# Mean radiative decay rates and shell occupation

**The result.** Let $a_{4f\to4d}$ be the spontaneous decay rate of one 4f electron into an otherwise empty 4d shell, and $a_{4d\to4p}$ that of one 4d electron into an empty 4p shell. Both are averaged over the initial spin-orbitals and summed over the final ones. With the same orbitals and a common photon energy within each transition array, the mean rates per upper state are

$$\bar A(4d^{N-1}4f\to4d^N)=\frac{11-N}{10}\,a_{4f\to4d},\qquad 1\le N\le 10,$$

$$\bar A(4p^54d^{N+1}\to4p^64d^N)=\frac{N+1}{6}\,a_{4d\to4p},\qquad 0\le N\le 9.$$

The closed 4p shell is omitted from the first label.

**On "mean rate".** For upper states $u$ and lower states $l$, the electric dipole rate at angular frequency $\omega$ is

$$A_{ul}=\kappa\,\omega^3\sum_q|\langle l|D_q|u\rangle|^2,\qquad \kappa=\frac{1}{3\pi\varepsilon_0\hbar c^3}.$$

Here $D_q=\sum_k d_q(k)$ is the dipole operator, charge included, and $q$ labels its three spherical components. The mean rate is summed over all $l$ and averaged with equal weights over the $g_u$ upper states:

$$\bar A=\frac{\kappa\omega^3}{g_u}\,\Sigma,\qquad \Sigma=\sum_q\mathrm{Tr}\,(P_lD_qP_uD_q^\dagger).$$

$P_u$ and $P_l$ project on the two complete configurations. A trace does not depend on the basis, so $\Sigma$ may be evaluated with determinants, with LS terms or with the eigenstates of intermediate coupling. The common $\omega$ is what permits this: line-dependent factors $\omega_{ul}^3$ would stand inside the sum.

**On "one-electron rate".** Let $Q_{i\to j}$ be the sum of $|\langle b|d_q|a\rangle|^2$ over $q$, all spin-orbitals $a$ of shell $i$ and all $b$ of shell $j$. The 4p, 4d and 4f shells hold 6, 10 and 14 spin-orbitals, hence

$$a_{4f\to4d}=\kappa\omega^3\frac{Q_{4f\to4d}}{14},\qquad a_{4d\to4p}=\kappa\omega^3\frac{Q_{4d\to4p}}{10}.$$

## First derivation: counting determinants

**Why amplitudes do not interfere here.** Take Slater determinants built from one orthonormal set of spin-orbitals. The element $\langle l|D_q|u\rangle$ between the two configurations vanishes unless $l$ arises from $u$ by replacing one occupied $a$ with one empty $b$. The pair $(u,l)$ then fixes $(a,b)$, and the element is $\pm\langle b|d_q|a\rangle$. Its square contains one term, and the sign drops out. So $\Sigma$ is the sum of one-electron strengths, each multiplied by the number of upper determinants in which $a$ is occupied and $b$ is empty.

**The 4f electron.** Fix a 4f orbital $a$ and a 4d orbital $b$. With $a$ occupied and $b$ empty, the $N-1$ d electrons lie in the other nine d orbitals, which gives $\binom{9}{N-1}$ determinants. This number is the same for every pair, so

$$\Sigma=\binom{9}{N-1}Q_{4f\to4d},\qquad g_u=14\binom{10}{N-1}.$$

Since $\binom{9}{k}/\binom{10}{k}=(10-k)/10$, setting $k=N-1$ gives

$$\bar A=\kappa\omega^3\,\frac{Q_{4f\to4d}}{14}\,\frac{11-N}{10}=\frac{11-N}{10}\,a_{4f\to4d}.$$

The factor is the mean fraction of 4d orbitals that are empty in the *upper* configuration. This is why 11 stands in it and not 10.

**The 4p hole.** Fix a 4d orbital $a$ and a 4p orbital $b$. With the hole at $b$ and $a$ occupied, the other $N$ d electrons lie in nine orbitals, which gives $\binom{9}{N}$ determinants. Therefore

$$\Sigma=\binom{9}{N}Q_{4d\to4p},\qquad g_u=6\binom{10}{N+1}.$$

With $\binom{9}{N}/\binom{10}{N+1}=(N+1)/10$,

$$\bar A=\kappa\omega^3\,\frac{Q_{4d\to4p}}{10}\,\frac{N+1}{6}=\frac{N+1}{6}\,a_{4d\to4p}.$$

**Why this factor may exceed one.** There are $N+1$ electrons that can fill the hole. Each finds one of six 4p orbitals empty and contributes $a_{4d\to4p}/6$ on average. The factor is a number of candidates times a fraction, not a probability.

## Second derivation: parentage and recoupling

**One calculation for both arrays.** Let $x$ be a particle of orbital angular momentum $\lambda$ and spin 1/2 that turns into a d particle, $d^{M-1}x\to d^M$. For the first array, $x$ is the 4f electron, $\lambda=3$ and $M=N$.

For the second array, count holes in the filled $4p^64d^{10}$. The upper configuration has one p hole and $9-N$ d holes; the lower has $10-N$ d holes. So $x$ is the p hole, $\lambda=1$ and $M=10-N$. With $c_{l,m,\sigma}$ the electron annihilators, the hole creators $(-1)^{l-m+1/2-\sigma}c_{l,-m,-\sigma}$ transform under rotations as electron creators do. In them the dipole operator is again a spin-independent one-body vector operator, with the same sum of squared elements.

**Where the factor $M$ comes from.** Expand the lower state in its parents, with coefficients of fractional parentage $C$:

$$|d^M\alpha LS\rangle=\sum_{\bar\alpha\bar L\bar S}C_{\bar\alpha\bar L\bar S}\,|(d^{M-1}\bar\alpha\bar L\bar S,\,d_M)LS\rangle,\qquad \sum_{\bar\alpha\bar L\bar S} C_{\bar\alpha\bar L\bar S}^2=1.$$

The antisymmetric upper state is $M^{-1/2}$ times a signed sum of $M$ terms, according to which coordinate carries $x$. By the antisymmetry of the lower state and the symmetry of $D_q$, all $M$ terms contribute equally, which leaves a factor $\sqrt M$. In the term with $x$ at coordinate $M$, the part $d_q(M)$ alone contributes, because any other part leaves an $x$ orbital orthogonal to the d orbital. The squared element thus carries $M\,C^2$.

**Where the 6j symbol disappears.** Reduced elements are normalised so that their square equals the sum of squared elements over all magnetic numbers and $q$. Let $R^2$ be this square for one particle without spin; two spin directions give $Q=2R^2$. For an upper term $(\bar\alpha\bar L\bar S,x)L'S$ the strength, summed over magnetic numbers, is

$$M\,C^2(2S+1)(2L+1)(2L'+1)\begin{Bmatrix}\bar L&2&L\\1&L'&\lambda\end{Bmatrix}^2R^2.$$

The upper spin equals $S$ because the operator does not act on spin. Orthogonality of the 6j symbols gives

$$\sum_{L'}(2L'+1)\begin{Bmatrix}\bar L&2&L\\1&L'&\lambda\end{Bmatrix}^2=\frac15.$$

Next, the parent sum gives 1. Last, $\sum(2S+1)(2L+1)$ over the terms of $d^M$ is its number of states, $\binom{10}{M}$. Hence

$$\Sigma=\frac{M}{5}\binom{10}{M}R^2,\qquad g_u=2(2\lambda+1)\binom{10}{M-1}.$$

With $M\binom{10}{M}=(11-M)\binom{10}{M-1}$,

$$\frac{\Sigma}{g_u}=\frac{(11-M)\,R^2}{10(2\lambda+1)}.$$

**Back to electrons.** For the 4f array this is $(11-N)R^2/70$, while the one-electron value is $Q/14=R^2/7$. The ratio is $(11-N)/10$. For the 4p array it is $(N+1)R^2/30$, while the one-electron value is $Q/10=R^2/5$. The ratio is $(N+1)/6$. Both results agree with the count.

## The case of Sb⁹⁺

**Which $N$ to insert.** Neutral antimony has 51 electrons, so Sb⁹⁺ has 42. The closed shells of the lower configuration, up to and including 4p, take 36, which leaves $4p^64d^6$ with $N=6$. Then

$$\bar A(4d^54f)=\tfrac12\,a_{4f\to4d},\qquad \bar A(4p^54d^7)=\tfrac76\,a_{4d\to4p}.$$

**A model in numbers.** Assume a photon energy of 92 eV for both arrays and radial integrals $I=\int P_iP_j\,r\,dr$ of 0.5 Å for 4f–4d and 0.5 Å for 4d–4p, where $P_i$ and $P_j$ are the normalised radial functions. The angular integrals give $R^2=3e^2I^2$ and $2e^2I^2$, so the one-electron strengths per initial state are $\tfrac37e^2I^2$ and $\tfrac25e^2I^2$.

- $4d^54f$ has 3528 states. The one-electron rate is 3.17 × 10¹¹ s⁻¹ and the mean rate 1.58 × 10¹¹ s⁻¹.
- $4p^54d^7$ has 720 states. The one-electron rate is 2.96 × 10¹¹ s⁻¹ and the mean rate 3.45 × 10¹¹ s⁻¹.

In this model the one-electron rate is smaller for 4d–4p, yet the mean rate is larger, by a factor of 2.18. The occupation factors reverse the order.

The mean rate of the 4f array falls with $N$ while that of the 4p array rises, here with the photon energy held at 92 eV and the radial integrals at 0.5 Å for 4f–4d and 0.5 Å for 4d–4p. Only integer $N$ have a meaning; the lines guide the eye between them. The 4f array has the larger mean rate up to $N=3$, the 4p array from $N=4$ on, which includes Sb⁹⁺ at $N=6$.

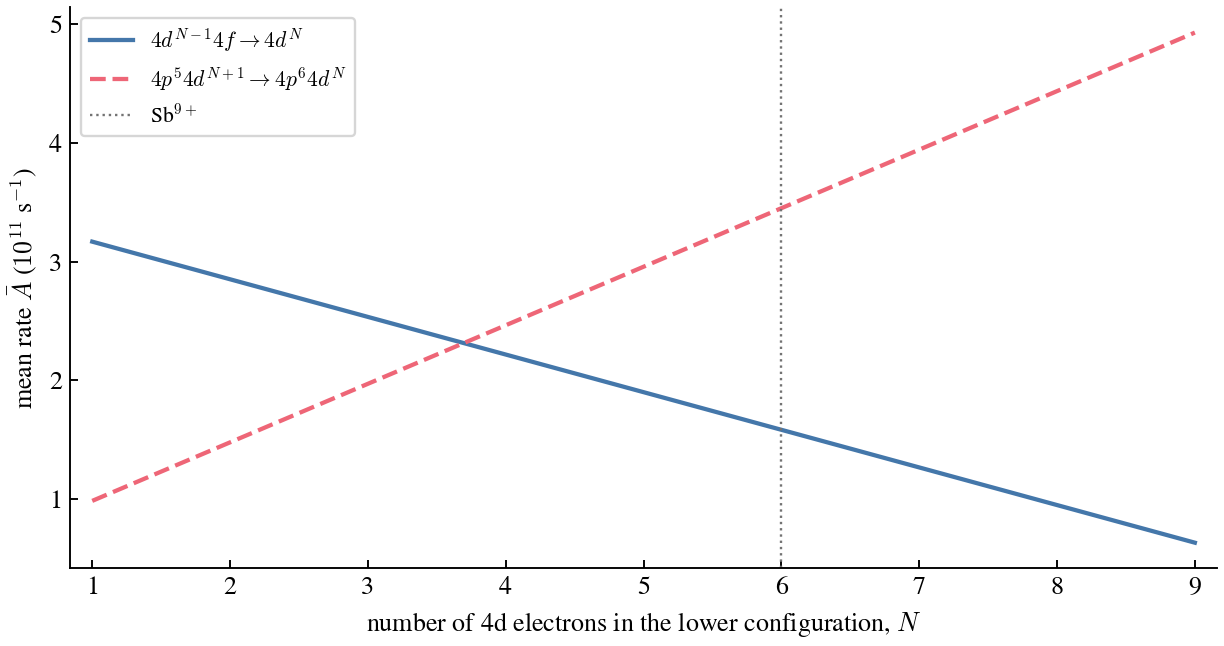

**If the two upper configurations mix.** The separate means then no longer belong to separate sets of eigenstates. Their joint trace survives, because mixing is a unitary change of basis in the combined upper space. At a common photon energy and with an unmixed lower configuration, the mean over all upper states remains

$$\frac{g_f\bar A_f+g_p\bar A_p}{g_f+g_p},$$

where $f$ and $p$ mark $4d^54f$ and $4p^54d^7$. In the model this is 1.90 × 10¹¹ s⁻¹.

## What each route assumes

**Both routes.** The transition is electric dipole, and each array has one photon energy. Upper and lower states are built from the same orthonormal orbitals. Each configuration is complete and unmixed, its upper states have equal weight, and all its lower states are counted.

**The count of determinants.** It needs no angular momentum algebra. It holds even if the radial functions within a shell depend on $j$, provided that the one-electron rate is the average over initial spin-orbitals defined above.

**The recoupling.** It needs shells with one radial function each, a spin-independent vector operator and rotational symmetry. For the 4p array it also uses the passage from electrons to holes. LS terms serve as a basis; the energy eigenstates need not be LS terms, since the trace is the same in either basis.